# Missing orientations and the convexified gradient energy

## 1. Model and statement

System: a model monolayer island on a flat substrate, a two-dimensional channel layer with a sixfold edge energy. The edge is a curve in the plane.

Conventions:

- $\phi=0$ in the island, $\phi=1$ outside. $\nabla\phi$ points out of the island, and $\theta$ is the angle of $\nabla\phi$, i.e. of the outward edge normal $n=(\cos\theta,\sin\theta)$.
- Tangent $t=(-\sin\theta,\cos\theta)$. Curvature $\kappa=\nabla\cdot n$, positive for a convex island.
- A prime on $\gamma$ or $\varepsilon$ is a derivative in $\theta$.

Free energy:

$$F=\int\Big[\tfrac12\varepsilon(\theta)^2|\nabla\phi|^2+W\phi^2(1-\phi)^2+\Delta\,P(\phi)\Big]dA .$$

Here $P(\phi)=\phi^2(3-2\phi)$, so $P(0)=0$ and $P(1)=1$. $\Delta$ is the free energy per area by which the outside exceeds the island. Write $g(\phi)=\phi^2(1-\phi)^2$.

Anisotropy: $\gamma(\theta)=\gamma_0(1+\delta\cos m\theta)$ with integer $m\ge3$ and $0<\delta<1$.

**Result.**

1. $\gamma(\theta)=\varepsilon(\theta)\sqrt{2W}/6$.
2. Equilibrium of a curved edge: $\Delta=(\gamma+\gamma'')\,\kappa$.
3. The evolution equation is ill posed for $\delta>1/(m^2-1)$. For $m=6$ the threshold is $1/35$.
4. Above the threshold the energy is regularised for $|\theta|<\theta_m$ by
$$\gamma_c(\theta)=\gamma(\theta_m)\frac{\cos\theta}{\cos\theta_m},\qquad \tan\theta_m=-\frac{\gamma'(\theta_m)}{\gamma(\theta_m)},$$
and likewise about each of the directions $2\pi k/m$. Elsewhere $\gamma_c=\gamma$.

"Ill posed" means here: the linearised equation with frozen coefficients has growth rates that increase without bound as the wave number $k\to\infty$.

**Calculus used by both routes.** The stiffness is

$$\gamma+\gamma''=\gamma_0\,[1-(m^2-1)\,\delta\cos m\theta].$$

Its minimum is at $\theta=0$. It is negative somewhere if and only if $\delta>1/(m^2-1)$. In that case it is negative for $|\theta|<\theta_s$, with $\cos m\theta_s=1/[(m^2-1)\delta]$, and it increases on $[0,\pi/m]$. Define

$$y(\theta)=\gamma\sin\theta+\gamma'\cos\theta,\qquad y'(\theta)=(\gamma+\gamma'')\cos\theta .$$

- $y(0)=0$, and $y$ falls up to $\theta_s$, then rises.
- $y(\pi/m)=\gamma_0(1-\delta)\sin(\pi/m)>0$.

So $y$ has one zero $\theta_m$ in $(0,\pi/m]$. It satisfies $\theta_s<\theta_m<\pi/m$, and $y<0$ on $(0,\theta_m)$. The equation $y(\theta_m)=0$ is the stated condition for $\tan\theta_m$.

## 2. Route A: the field equation and its gradient energy

**A1. Planar front.** Let $p=\nabla\phi$ and

$$H(p)=|p|\,\varepsilon(\theta),\qquad G(p)=\tfrac12H(p)^2 .$$

For $\Delta=0$ and a field that depends on the normal distance $s$, put $d=s/\varepsilon(\theta)$. The Euler–Lagrange equation becomes

$$\Phi''(d)=W g'(\Phi).$$

Multiply by $\Phi'$ and integrate from $d=-\infty$, where $\Phi'=g=0$:

$$\tfrac12\Phi'^2=Wg(\Phi)\;\Rightarrow\;\Phi'=\sqrt{2W}\,\Phi(1-\Phi)\;\Rightarrow\;\Phi=\tfrac12\Big[1+\tanh\big(\sqrt{W/2}\;d\big)\Big].$$

The energy per length is

$$\gamma=\int\big[\tfrac12\Phi'^2+Wg\big]\,\varepsilon\,dd=\varepsilon\int\Phi'^2\,dd=\varepsilon\sqrt{2W}\int_0^1\phi(1-\phi)\,d\phi=\frac{\varepsilon\sqrt{2W}}{6}.$$

This is part 1.

**A2. Curved front.** Near a smooth edge let $d(r)$ solve $H(\nabla d)=1$ with $d=0$ on the edge. Put $\xi=\nabla_pH(\nabla d)$. Two properties of $H$, which is homogeneous of degree one:

- Euler's theorem: $\xi\cdot\nabla d=H(\nabla d)=1$.
- Second derivatives in the frame $(n,t)$: the $nn$ and $nt$ entries vanish, and the $tt$ entry is $(\varepsilon+\varepsilon'')/|p|$.

Since $t\cdot(\nabla\nabla d)\,t=|\nabla d|\,\kappa$, the second property gives

$$\nabla\cdot\xi=(\varepsilon+\varepsilon'')\,\kappa .$$

Insert $\phi=\Phi(d)$. The flux is $\nabla_pG=H\nabla_pH=\Phi'\,\xi$, so

$$\nabla\cdot\nabla_pG=\Phi''+(\varepsilon+\varepsilon'')\,\kappa\,\Phi' .$$

Equilibrium requires $\nabla\cdot\nabla_pG=Wg'+\Delta P'$. Take $\kappa$ and $\Delta$ as small quantities of first order, and write $\phi=\Phi+\phi_1$. To first order

$$\phi_1''-Wg''(\Phi)\,\phi_1=\Delta P'(\Phi)-(\varepsilon+\varepsilon'')\,\kappa\,\Phi' ,$$

with primes on $\phi_1$ for derivatives in $d$. The operator on the left is self-adjoint and annihilates $\Phi'$. A bounded $\phi_1$ therefore requires the right side to be orthogonal to $\Phi'$:

$$\Delta\int P'(\Phi)\Phi'\,dd=(\varepsilon+\varepsilon'')\,\kappa\int\Phi'^2dd .$$

The left integral is $P(1)-P(0)=1$ and the right one is $\sqrt{2W}/6$. Hence $\Delta=(\gamma+\gamma'')\kappa$, which is part 2.

**A3. Loss of parabolicity.** Let the field relax by $\tau\dot\phi=-\delta F/\delta\phi$ with $\tau>0$ and $\Delta=0$. A perturbation $\psi\propto e^{i k\cdot r+\sigma t}$ on a state with frozen $p$ and $\phi$ has

$$\tau\sigma=-k\cdot G''(p)\,k-Wg''(\phi).$$

From $G''=\nabla H\,\nabla H^{T}+H\,H''$, in the frame $(n,t)$,

$$G''=\begin{pmatrix}\varepsilon^2&\varepsilon\varepsilon'\\ \varepsilon\varepsilon'&\varepsilon'^2+\varepsilon(\varepsilon+\varepsilon'')\end{pmatrix},\qquad \det G''=\varepsilon^3(\varepsilon+\varepsilon'').$$

The first entry is positive. So $G''$ has a negative eigenvalue if and only if $\varepsilon+\varepsilon''<0$. For $k$ along its eigenvector, $\sigma$ grows as $k^2$ without bound. By part 1 and the stiffness formula this occurs at some orientation if and only if $\delta>1/(m^2-1)$, which is part 3.

**A4. Greatest convex minorant.** Replace $G$ by the greatest convex function that nowhere exceeds it.

Fix the component $p_x=p_1>0$ and vary the angle, so that $p=(p_1,\,p_1\tan\theta)$ and

$$G=\tfrac12p_1^2\Big[\frac{\varepsilon(\theta)}{\cos\theta}\Big]^2,\qquad \frac{d}{d\theta}\frac{\varepsilon}{\cos\theta}=\frac{\varepsilon'\cos\theta+\varepsilon\sin\theta}{\cos^2\theta}.$$

The numerator is proportional to $y$. On $[0,\pi/m]$ the bracket falls to its minimum at $\theta_m$ and then rises. By mirror symmetry $-\theta_m$ gives the same value. Candidate for $|\theta|<\theta_m$:

$$G_c(p)=\frac12\Big[\frac{\varepsilon(\theta_m)}{\cos\theta_m}\Big]^2p_x^2,\qquad\text{i.e.}\qquad \varepsilon_c(\theta)=\varepsilon(\theta_m)\frac{\cos\theta}{\cos\theta_m}.$$

Three checks:

- *Below $G$.* In the gap $\varepsilon/\cos\theta\ge\varepsilon(\theta_m)/\cos\theta_m$, so $G_c\le G$.
- *Convex.* At $\theta_m$ the values of $\varepsilon_c$ and $\varepsilon$ agree, and so do the slopes, because $\varepsilon'(\theta_m)=-\varepsilon(\theta_m)\tan\theta_m$. The stiffness $\varepsilon_c+\varepsilon_c''$ is zero in the gap and positive outside, since $\theta_m>\theta_s$. So $|p|\varepsilon_c$ is convex, and half the square of a non-negative convex function is convex.
- *Greatest.* A point $p$ in the gap lies on the segment between $(p_1,\pm p_1\tan\theta_m)$. At both ends $G$ equals $G_c(p)$. A convex function below $G$ is therefore at most $G_c(p)$ at $p$.

Part 1 applied to $\varepsilon_c$ turns this into the stated $\gamma_c$. That is part 4.

With $G_c''\ge0$ and $g''=2-12\phi+12\phi^2\ge-1$, the frozen growth rate obeys $\sigma\le W/\tau$ for every $k$. The unbounded growth is removed.

## 3. Route B: edge energy, island shape and duality

**B1. Energy of an edge by a bound.** Take $\Delta=0$. For real $a,b$, $\tfrac12a^2+\tfrac12b^2\ge ab$. With $a=\varepsilon|\nabla\phi|$ and $b=\sqrt{2Wg}$, a field that rises monotonically along the fixed direction $n$ has energy per length

$$\int\big[\tfrac12\varepsilon^2\phi_s^2+Wg\big]ds\ \ge\ \varepsilon\int\sqrt{2Wg}\;\phi_s\,ds=\varepsilon\sqrt{2W}\int_0^1\phi(1-\phi)\,d\phi=\frac{\varepsilon\sqrt{2W}}6 .$$

Equality holds for $\varepsilon\phi_s=\sqrt{2Wg}$, which has a solution that joins 0 to 1. This is part 1. From here on the edge is a curve of energy $\gamma(\theta)$ per length.

**B2. Stationary island.** Describe a smooth convex island by its support function $q(\theta)=\max r\cdot n(\theta)$. The radius of curvature is $\rho=q+q''=1/\kappa$, and $ds=\rho\,d\theta$. Edge energy and area:

$$E=\int_0^{2\pi}\gamma\,(q+q'')\,d\theta=\int_0^{2\pi}(\gamma+\gamma'')\,q\,d\theta,\qquad A=\tfrac12\int_0^{2\pi}q\,(q+q'')\,d\theta .$$

Both integrations by parts use periodicity. The variation of the area is $\int(q+q'')\,\delta q\,d\theta$. Stationarity of $E-\Delta A$ gives

$$\gamma+\gamma''=\Delta\,\rho\quad\Longleftrightarrow\quad\Delta=(\gamma+\gamma'')\,\kappa ,$$

which is part 2.

**B3. Stability of a straight edge.** Displace a straight edge of orientation $\theta$ by a periodic height $u(s)$ along its normal. The local normal turns by $-\arctan u_s$ and the length element is $\sqrt{1+u_s^2}\,ds$. Expansion to second order:

$$\gamma(\theta-\arctan u_s)\sqrt{1+u_s^2}=\gamma-\gamma'u_s+\tfrac12(\gamma+\gamma'')u_s^2 .$$

The linear term integrates to zero. With a mobility $M>0$ the edge descends its energy by

$$\dot u=M(\gamma+\gamma'')\,u_{ss},\qquad \sigma=-M(\gamma+\gamma'')\,k^2 .$$

For $\gamma+\gamma''<0$ the rate $\sigma$ is unbounded above. An orientation of this kind exists if and only if $\delta>1/(m^2-1)$: part 3.

**B4. Equilibrium shape and its support function.** Wulff's theorem, for positive continuous $\gamma$: at given area the edge energy is least for a scaled copy of

$$K=\{\,r:\ r\cdot n(\theta)\le\gamma(\theta)\ \text{for all}\ \theta\,\}.$$

The lines $r\cdot n=\gamma$ have the envelope

$$r(\theta)=\gamma\,n+\gamma'\,t,\qquad \frac{dr}{d\theta}=(\gamma+\gamma'')\,t .$$

The second component of $r(\theta)$ is $y(\theta)$. Above the threshold the envelope runs backwards for $|\theta|<\theta_s$. The points $r(\theta_m)$ and $r(-\theta_m)$ are mirror images with $y=0$, so they coincide at $(X,0)$:

$$X=\gamma(\theta_m)\cos\theta_m-\gamma'(\theta_m)\sin\theta_m=\gamma(\theta_m)\,[\cos\theta_m+\tan\theta_m\sin\theta_m]=\frac{\gamma(\theta_m)}{\cos\theta_m}.$$

Keep the arc $\theta_m\le\theta\le2\pi/m-\theta_m$ and its rotations by $2\pi k/m$. They join at $m$ corners. The normal turns forwards along each arc and jumps by $2\theta_m$ at each corner, in total by $2\pi$. The closed curve therefore bounds a convex body $K'$. Its support function is

- $r(\theta)\cdot n=\gamma(\theta)$ on the arcs,
- $(X,0)\cdot n=X\cos\theta$ for $|\theta|<\theta_m$, where the corner is the supporting point.

This function is $\gamma_c$. Next, $K'=K$:

- $(\gamma/\cos\theta)'=y/\cos^2\theta<0$ on $(0,\theta_m)$, so $\gamma\ge X\cos\theta$ in the gap. Hence $K'$ meets all the conditions of $K$, and $K'\subseteq K$.
- The half-planes with normals on the arcs, end points included, already intersect in $K'$. Hence $K\subseteq K'$.

A convex function of degree one is the support function of its own Wulff body. So a convex edge energy with the same body $K$ must equal $\gamma_c$. This is part 4, and $\varepsilon_c=6\gamma_c/\sqrt{2W}$ carries it back into the field model.

## 4. Consequences

**No smooth arc in the gap.** There $\gamma_c+\gamma_c''=0$. Part 2 would demand $\Delta=0$. For $\Delta>0$ an equilibrium edge has no smooth arc with $|\theta|<\theta_m$: these orientations are missing. The island has corners of interior angle $\pi-2\theta_m$.

**Splitting of a straight edge.** An edge of length $L$ with $|\theta|<\theta_m$ can be replaced by two pieces with normals at $\pm\theta_m$ and lengths

$$L_\pm=L\,\frac{\sin(\theta_m\pm\theta)}{\sin2\theta_m}.$$

They join the same end points, because $L_+n(\theta_m)+L_-n(-\theta_m)=L\,n(\theta)$. Their energy is $(L_++L_-)\gamma(\theta_m)=L\gamma_c(\theta)$, less than $L\gamma(\theta)$.

**Just above the threshold.** Put $\delta=(1+a)/(m^2-1)$ with small $a>0$. To leading order

$$\frac{\gamma+\gamma''}{\gamma_0}=-a+\tfrac12m^2\theta^2,\qquad \frac{y}{\gamma_0}=-a\theta+\tfrac16m^2\theta^3 ,$$

so $\theta_s=\sqrt{2a}/m$, $\theta_m=\sqrt{6a}/m$ and $\theta_m/\theta_s\to\sqrt3$. The missing range is wider than the range of negative stiffness.

## 5. Numbers for the model island, $m=6$

Three assumed anisotropies, all above $1/35$. The last column is the relative reduction $1-\gamma_c(0)/\gamma(0)$.

| $\delta$ | $\theta_s$ (deg) | $\theta_m$ (deg) | interior corner angle (deg) | reduction at $\theta=0$ (percent) |
|---|---|---|---|---|
| 0.03 | 2.96 | 5.14 | 170 | 0.00975 |
| 0.06 | 10.3 | 18.8 | 142 | 2.66 |
| 0.10 | 12.2 | 23.1 | 134 | 8.58 |

Over these three values the corner sharpens as $\delta$ increases.

$\delta$ runs in the plot from just above the threshold $1/35$ to 0.10, at fixed $m=6$, and the curves give $\theta_m$ and $\theta_s$. Both angles rise steeply at the threshold and more slowly further on. Between the curves lie orientations that have positive stiffness and are nevertheless missing from the equilibrium island.

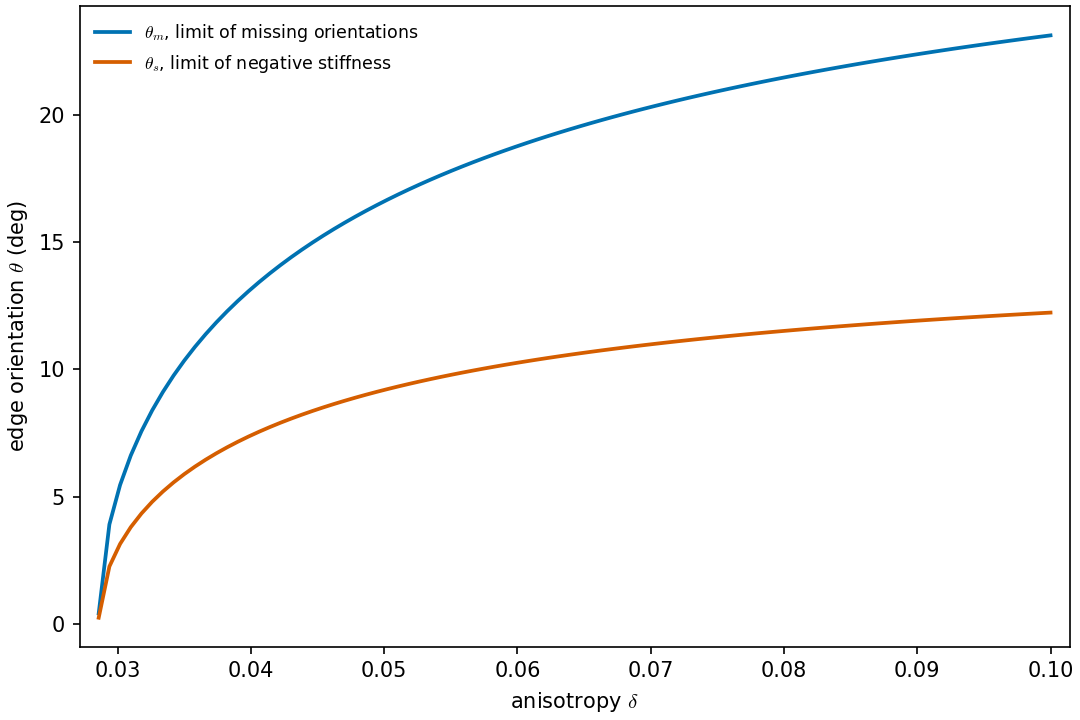

For the middle row take an assumed $\gamma_0$ of 2 eV/nm and an assumed $\Delta$ of 0.5 eV/nm². The stationary island is $K$ scaled by $1/\Delta$:

- centre to corner, $X/\Delta$: 4.13 nm;
- centre to the middle of a side, $\gamma(\pi/6)/\Delta$: 3.76 nm;
- radius of curvature in the middle of a side: 12.4 nm; next to a corner: 7.24 nm.

Field parameters: let the isotropic part have an assumed width $w$ of 1 nm between $\phi=1/10$ and $\phi=9/10$. The profile of A1 gives $w=2\ln 9\;\varepsilon_0/\sqrt{2W}$. With $\gamma_0=\varepsilon_0\sqrt{2W}/6$ it follows that

$$\varepsilon_0^2=\frac{3\gamma_0w}{\ln9},\qquad W=\frac{18\gamma_0^2}{\varepsilon_0^2}.$$

So $\varepsilon_0^2$ is 2.73 eV and $W$ is 26.4 eV/nm². At $\theta=0$ the tangential entry of $G''$ is $\varepsilon(\varepsilon+\varepsilon'')$ = −3.18 eV before convexification, and zero after it.

## 6. What each route assumes

**Both.** $\gamma$ is positive and smooth, with $0<\delta<1$, integer $m\ge3$ and mirror symmetry about $\theta=0$. $\varepsilon$ depends on the direction of $\nabla\phi$ and not on $\phi$. Corners carry no energy of their own. Both use the sign of $y(\theta)$ from section 1.

**Route A.**

- Gradient energy of degree two in $\nabla\phi$, and relaxation by $\tau\dot\phi=-\delta F/\delta\phi$.
- Part 2: $\kappa$ and $\Delta$ to first order.
- Part 3: frozen coefficients.
- Part 4: the regularised density is chosen as the greatest convex minorant of $G$. No equilibrium shape enters.

**Route B.**

- After B1, a sharp edge with an energy per length that depends on orientation alone.
- Part 2: a smooth convex island.
- Part 3: small slopes on a straight edge, and a positive mobility.
- Part 4: Wulff's theorem, and the choice of a convex energy that keeps the equilibrium shape. The density $G$ and its second derivatives do not enter.